## The isotope law for electron-stimulated desorption

### Model and statement

An electron impact lifts an adsorbed atom of mass $M$ from its bonding state to a repulsive state. The atom accelerates away from the surface and desorbs if it leaves before the substrate quenches the excitation. Let $z$ be the distance along the outward normal. The model has four premises.

1. The substrate is fixed. The excited atom moves along $z$ on one smooth potential $V(z)$, with $V'(z)<0$ and $V(\infty)=0$.
2. The excitation leaves the atom at $z_0$ with no kinetic energy, so its energy is $E=V(z_0)$. The initial force is $F=-V'(z_0)$.
3. The excited state is quenched at a rate $w(z)$, a probability per unit time that is a smooth function of position alone and has a finite integral from $z_0$ to infinity. A quenched atom is recaptured. We write $w_0=w(z_0)$.
4. The functions $V$ and $w$ and the starting point $z_0$ are the same for all isotopes of the element.

The escape probability $P$ is the probability that an excited atom reaches large $z$ unquenched. We shall show by two methods that

$$P=e^{-c\sqrt M},\qquad c=\int_{z_0}^{\infty}\frac{w(z)\,dz}{\sqrt{2[E-V(z)]}}. \tag{1}$$

The integral converges: near $z_0$ the denominator vanishes as $(z-z_0)^{1/2}$, and at large $z$ it tends to $\sqrt{2E}$. By premise 4, $c$ is common to two isotopes of masses $M_1$ and $M_2>M_1$, and their escape probabilities obey

$$P_2=P_1^{\,s},\qquad s=\sqrt{M_2/M_1}. \tag{2}$$

### First derivation: survival along a trajectory

Treat the atom as a classical particle with trajectory $z(t)$, excited at $t=0$. Let $S(t)$ be the probability that it is still excited at time $t$. To survive until $t+dt$ it must survive until $t$ and then avoid quenching during $dt$, so that $S(t+dt)=S(t)[1-w(z(t))\,dt]$. Hence

$$\frac{dS}{dt}=-w(z(t))\,S,\qquad S(0)=1,$$

and integration over the whole flight gives

$$P=S(\infty)=\exp\left[-\int_0^\infty w(z(t))\,dt\right]. \tag{3}$$

An atom that has not been quenched obeys $M\ddot z=-V'(z)$. Multiplying by $\dot z$ and integrating from the state of rest at $z_0$ gives

$$\tfrac12M\dot z^2=E-V(z).$$

The force points outward everywhere, so $z$ increases monotonically and can replace $t$ as the variable of integration. The time spent in an interval $dz$ is

$$dt=\sqrt M\,\frac{dz}{\sqrt{2[E-V(z)]}}. \tag{4}$$

Substituting (4) in (3) and taking $\sqrt M$ outside the integral yields (1).

Equation (4) shows the origin of the mass dependence. Both isotopes have the same kinetic energy at each point, so the heavier one takes $s$ times as long to cross every interval. It accumulates $s$ times the quenching exponent, whatever the shapes of $V$ and $w$. Thus $\ln P_2=s\ln P_1$, which is (2).

### Second derivation: attenuation of a stationary wave

Now describe the atom in the excited state by a wave function $\psi(z)$ of real energy $E$, with time factor $e^{-iEt/\hbar}$. Quenching enters as an imaginary potential:

$$-\frac{\hbar^2}{2M}\psi''+\left[V(z)-\frac{i\hbar}{2}w(z)\right]\psi=E\psi. \tag{5}$$

For the current $j=(\hbar/M)\,\mathrm{Im}(\psi^*\psi')$, equation (5) gives $j'=-w|\psi|^2$. The imaginary term therefore removes probability at the rate required by premise 3.

Consider a wave that comes in from large $z$, turns at $z_0$ and goes out again with reflection amplitude $r$. Its outward leg is the passage that a desorbing atom must make, and we identify $P$ with the fraction of the flux that survives this leg.

**Away from the turning point.** Insert $\psi_\pm=A_\pm(z)\,e^{\pm iW(z)/\hbar}$ in (5) and order the terms in powers of $\hbar$ at fixed $M$, $V$ and $w$. The terms of order zero give

$$W'=p(z)=\sqrt{2M[E-V(z)]},$$

and we choose $W(z_0)=0$. The terms of first order give

$$2pA_\pm'+p'A_\pm=\mp MwA_\pm .$$

The remaining term, $-\hbar^2A_\pm''/2M$, is of second order and is dropped. The first-order equation has the solution

$$A_\pm=\frac{C_\pm}{\sqrt p}\,e^{\mp\Lambda(z)/2},\qquad \Lambda(z)=\int_{z_0}^{z}\frac{Mw(z')}{p(z')}\,dz'. \tag{6}$$

The outgoing and incoming branches carry fluxes of magnitude $|C_+|^2e^{-\Lambda}/M$ and $|C_-|^2e^{+\Lambda}/M$. Each flux decreases in its own direction of travel.

**Near the turning point.** The amplitudes (6) diverge at $z_0$, so the relation between $C_+$ and $C_-$ must come from a local solution. Put $V=E-F(z-z_0)$ and $w=w_0$, and define

$$\ell=\left(\frac{\hbar^2}{2MF}\right)^{1/3},\qquad \xi=\frac{z-z_0}{\ell},\qquad \eta=\frac{\hbar w_0}{2F\ell}.$$

Equation (5) becomes $d^2\psi/d\xi^2+(\xi+i\eta)\psi=0$. The solution that decays into the forbidden region is the Airy function $\mathrm{Ai}(-\xi-i\eta)$. For $\xi\gg1$ and $\xi\gg\eta^4$ its asymptotic form is

$$\psi\propto\xi^{-1/4}\cos\left(\tfrac23\xi^{3/2}+i\eta\,\xi^{1/2}-\frac\pi4\right). \tag{7}$$

Since $\ell\to0$ as $\hbar\to0$, there is a range of $z$ in which both (6) and (7) hold. In that range $W/\hbar=\tfrac23\xi^{3/2}$ and $\Lambda/2=\eta\,\xi^{1/2}$. The two exponentials that make up the cosine are therefore the two branches of (6), with $|C_+|=|C_-|$. The turning region adds no loss beyond that already counted in $\Lambda$.

**Result.** The ratio of outgoing to incoming flux at large $z$ is $|r|^2=e^{-2\Lambda(\infty)}$, and each leg contributes the same factor. Hence

$$P=|r|=e^{-\Lambda(\infty)}. \tag{8}$$

At fixed $E$ the ratio $M/p$ in (6) equals $\sqrt M/\sqrt{2(E-V)}$. Thus $\Lambda(\infty)=c\sqrt M$ with the constant of (1), and (2) follows on eliminating $c$ between the two isotopes.

### A potential that both methods solve in closed form

With $x=z-z_0$, let the potential and the quenching rate share one inverse range $a$:

$$V=Ee^{-ax},\qquad w=w_0e^{-ax}.$$

The classical trajectory is $x(t)=(2/a)\ln\cosh(avt/2)$, where $v=\sqrt{2E/M}$ is the final speed. Along it $w=w_0\,\mathrm{sech}^2(avt/2)$, and (3) gives

$$-\ln P=\frac{2w_0}{av}=\frac{w_0}{a}\sqrt{\frac{2M}{E}}. \tag{9}$$

The wave equation can here be solved without expanding in $\hbar$. Define

$$\nu=\frac{2\sqrt{2ME}}{\hbar a},\qquad \tan\theta=\frac{\hbar w_0}{2E},\qquad y=\nu\sqrt{1-i\tan\theta}\;e^{-ax/2},$$

with $0\le\theta<\pi/2$ and $\arg y=-\theta/2$. Equation (5) becomes the modified Bessel equation of order $i\nu$ in $y$, and the solution that decays as $x\to-\infty$ is $K_{i\nu}(y)$. Far from the surface $y\to0$ and

$$K_{i\nu}(y)\simeq\tfrac12\left[\Gamma(i\nu)\,(y/2)^{-i\nu}+\Gamma(-i\nu)\,(y/2)^{i\nu}\right].$$

The first term is the outgoing wave and the second the incoming wave. The two gamma functions have equal moduli, while the two powers have moduli $e^{-\nu\theta/2}$ and $e^{\nu\theta/2}$. Therefore

$$-\ln|r|=\nu\theta=\frac{w_0}{a}\sqrt{\frac{2M}{E}}\;\frac{\theta}{\tan\theta}. \tag{10}$$

This differs from (9) by the factor $\theta/\tan\theta$, which tends to 1 as $\hbar\to0$ and does not contain the mass. For this potential $|r|$ obeys the law (2) at every value of $\theta$.

### Bromine isotopes on Ge(100)

The desorption rate per adsorbed atom is the excitation rate multiplied by $P$. If the two isotopes have equal excitation rates, the ratio $\rho$ of their yields per adsorbed atom, light to heavy, is

$$\rho=\frac{P_1}{P_2}=P_1^{\,1-s},\qquad\text{so that}\qquad P_1=\rho^{-1/(s-1)}. \tag{11}$$

Because $s>1$, the desorbing flux is enriched in the light isotope, and the enrichment grows as $P_1$ falls.

For $^{79}\mathrm{Br}$ and $^{81}\mathrm{Br}$ the masses are $M_1$ = 78.918 amu and $M_2$ = 80.916 amu, giving $s$ = 1.01258. Represent bromine on a rigid Ge(100) surface by the exponential model, with an assumed energy $E$ of 2 eV, an assumed inverse range $a$ of 20 nm⁻¹ and three assumed values of $w_0$. The probabilities in the table follow from (9) and belong to this model, not to the real surface. The last column is the fraction by which the wave exponent (10) lies below the classical one.

| $w_0$ (s⁻¹) | $P_1$ | $P_2$ | $\rho$ | $1-\theta/\tan\theta$ |
|---|---|---|---|---|
| 10¹⁴ | 0.0109 | 0.0103 | 1.059 | 9.0 × 10⁻⁵ |
| 2 × 10¹⁴ | 1.18 × 10⁻⁴ | 1.05 × 10⁻⁴ | 1.120 | 3.6 × 10⁻⁴ |
| 4 × 10¹⁴ | 1.39 × 10⁻⁸ | 1.11 × 10⁻⁸ | 1.256 | 0.0014 |

Equation (11) also gives $P_1$ from a yield ratio without knowledge of $V$, $w$ or the common excitation rate. A supposed reading of $\rho$ = 1.10 implies $P_1$ = 5.1 × 10⁻⁴. Since $d\ln P_1=-d\ln\rho/(s-1)$, a small relative error in $\rho$ is magnified 79 times in $P_1$.

The inversion in (11) can be read from a plot of $\rho=P_1^{1-s}$ against $P_1$ for the bromine isotopes, with $s$ fixed at 1.01258. The three rows of the table lie on this curve, which does not depend on $V$ or $w$, and the marked lines connect the supposed reading to its escape probability. The curve is shallow, which is why errors are magnified: from the first row to the last, $P_1$ falls by a factor of 7.8 × 10⁵ while $\rho$ rises only from 1.059 to 1.256.

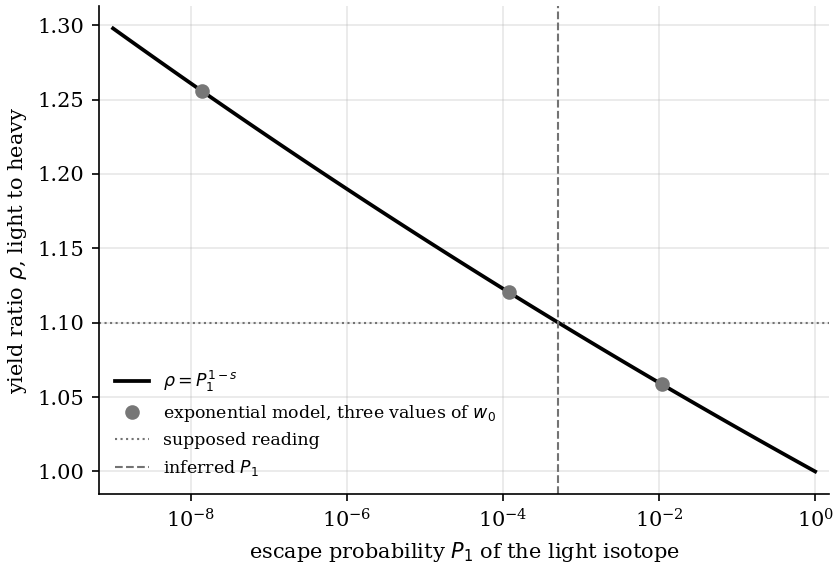

### What each route assumes

**The trajectory route** assigns the atom a definite position and momentum. It treats quenching as a random event without memory that leaves the motion of the survivors unchanged. Within this description it places no condition on the size of $w$.

This route also allows the recapture in premise 3 to be relaxed. Let a quench return the atom, with unchanged position and momentum, to a ground-state potential $G(z)$ that is common to both isotopes and has $G(\infty)=0$. Suppose that the atom then escapes when its energy $E-V(z)+G(z)$ is positive, and that this is the case beyond a point $z_c$ and not before it. The condition contains no mass, so $z_c$ is common to both isotopes. The total desorption probability is the probability of surviving to $z_c$. It is given by (1) with upper limit $z_c$, and it again obeys (2).

**The wave route** uses no trajectory. It assumes that quenching is a local imaginary potential, so that amplitude removed from the excited state does not return. It represents premise 2 by a sharp energy $E$, the same for both isotopes, and identifies escape with the outward leg of a reflection. For general $V$ and $w$ it keeps the two leading orders in $\hbar$ and requires a nonzero force at the turning point. For the exponential model, (10) gives $|r|$ without that expansion, while the identification $P=|r|$ in (8) rests on it.

**Both routes** use a fixed substrate, one repulsive potential and mass-independent $V$, $w$ and $z_0$. Neither needs equal excitation rates to reach (2); that condition enters in passing from probabilities to the yield ratio (11).

Both also use a single starting point. If $z_0$ is instead spread over a distribution common to the two isotopes, (2) holds for each $z_0$ separately. The function $P^s$ is convex for $s>1$, so Jensen's inequality gives for the averages

$$\langle P_2\rangle=\langle P_1^{\,s}\rangle\ge\langle P_1\rangle^{s}.$$

The yield ratio $\rho=\langle P_1\rangle/\langle P_2\rangle$ then satisfies $\rho\le\langle P_1\rangle^{1-s}$, and the inversion in (11) becomes an upper bound on the mean escape probability, $\langle P_1\rangle\le\rho^{-1/(s-1)}$.